# Which cavity holds the most atoms?

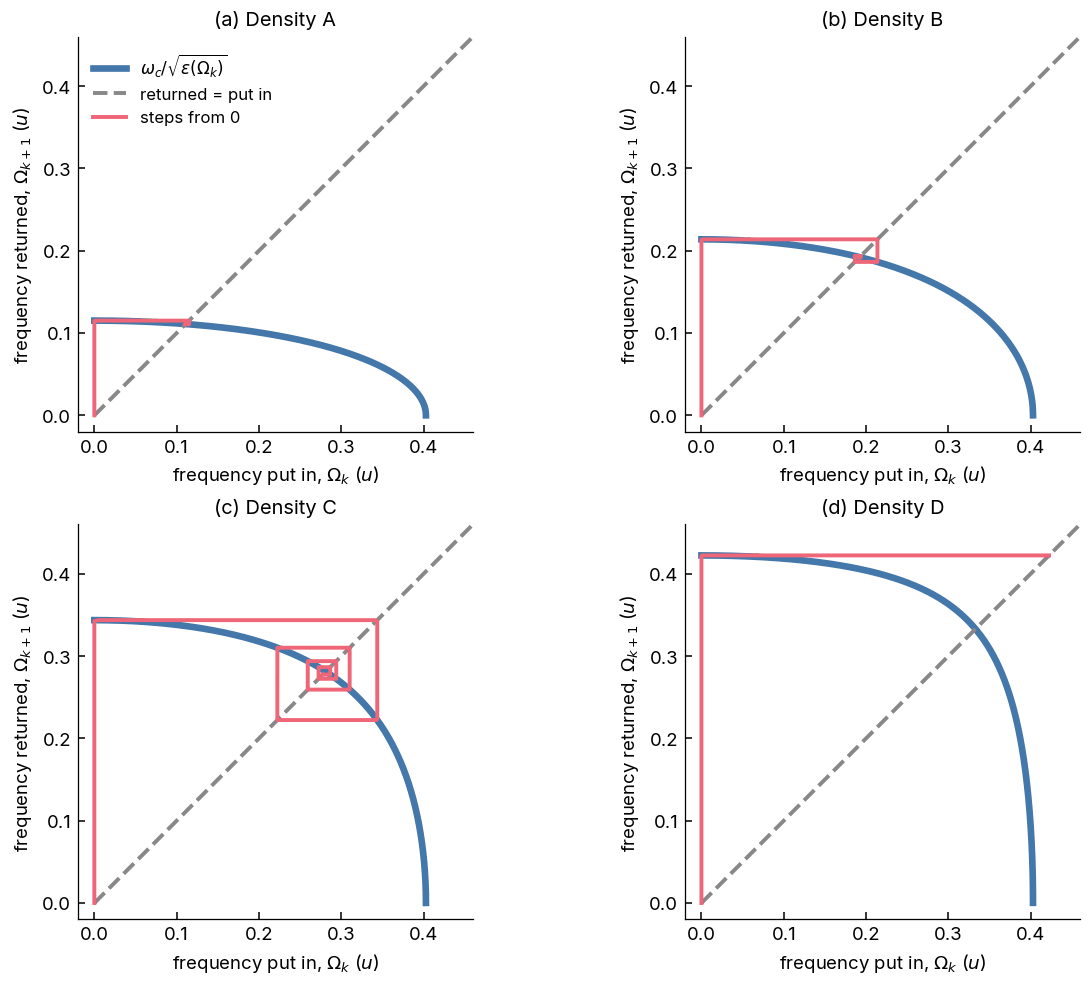

*A cavity that rings at $\omega_c = 0.5\,u$ when empty is filled with identical model atoms, each with one electron in a tilted double well ($u$ is the frequency unit). The atoms give the filling a dielectric function $\varepsilon(\Omega)$, computed from their energy levels. The lowest mode must satisfy $\Omega = \omega_c/\sqrt{\varepsilon(\Omega)}$. One way to find it is to put in a guess, take the returned frequency as the next guess, and repeat. Only the density of atoms differs between panels, and its values are hidden behind letters.*

**Nasrin:** I say D is the densest. In A, B and C the red steps close in on an answer. In D they run off to the right and stop. So many atoms have been packed in that the cavity has lost its mode.

**Tevita:** I'd put D as the thinnest. And the mode is still there: the blue curve crosses the dashed line, and any crossing is a solution, whether or not the steps reach it.

**Nasrin:** All right, the mode exists. That doesn't tell us how many atoms there are. Dense filling could still be what throws the steps off.

**Tevita:** Then look at the left end of each blue curve, where the frequency put in is zero. What would an empty cavity draw?

**Nasrin:** With $\varepsilon = 1$ everywhere, a flat line at 0.5. And atoms in a static field polarize, which makes $\varepsilon(0)$ larger than 1 and pulls the left end down. D starts nearest to 0.5, so it has the fewest atoms. The order is reversed: A is the densest.

**Tevita:** We can do better than an order. Call the height of the left end $h$. Then $h = \omega_c/\sqrt{\varepsilon(0)}$, so

$$\varepsilon(0) - 1 = \left(\frac{0.5\,u}{h}\right)^2 - 1 .$$

Each atom adds the same amount to the left side, so it is proportional to the density.

**Nasrin:** For B I read $h \approx 0.215\,u$, which gives $5.4 - 1 = 4.4$. For C, $h \approx 0.345\,u$ gives $2.1 - 1 = 1.1$. B has four times the density of C! The heights themselves differ by a factor of only 1.6.

**Tevita:** The square root compresses the difference, and so does the 1 that belongs to empty space. Try A against B.

**Nasrin:** One moment… the same factor again, within my reading error. But "each atom adds the same amount" assumes that the atoms ignore one another.

**Tevita:** This model does assume that. At the densities of A and B, the fields of neighbouring dipoles would matter in a real material, and the simple proportionality would fail. We are recovering the model's density, and only as a ratio. For an absolute number we'd need to know how strongly one atom polarizes.

**Nasrin:** Then why do the steps fail in the *thinnest* filling?

**Tevita:** Follow the blue curves to their right ends.

**Nasrin:** They all reach zero at the same frequency, just above $0.40\,u$. So that point doesn't depend on density. It belongs to the atom?

**Tevita:** It's the atom's first transition. There the undamped atoms respond without limit, $\varepsilon$ goes to infinity, and the returned frequency goes to zero. Just beyond it $\varepsilon$ is negative, and the square root gives no real frequency.

**Nasrin:** And the first step from zero lands at $h$. In D, that is to the right of where the blue curve ends, so there is nothing to step down to. In C, $h$ is still to the left of the end, and the steps can go on.

**Tevita:** So you can work out the density at which a start from zero first breaks down. Set $h$ equal to the transition frequency, $0.403\,u$.

**Nasrin:** $(0.5/0.403)^2 - 1 = 0.54$. C has 1.1, so the limit is at about half the density of C. Any thinner filling throws the first step past the transition.

**Tevita:** Now read $h$ in D and check which side of 0.54 it falls on.

**Nasrin:** Below it. And dividing by C's 1.1 gives me D's density as well, from a panel where the search for the mode never got past its first step.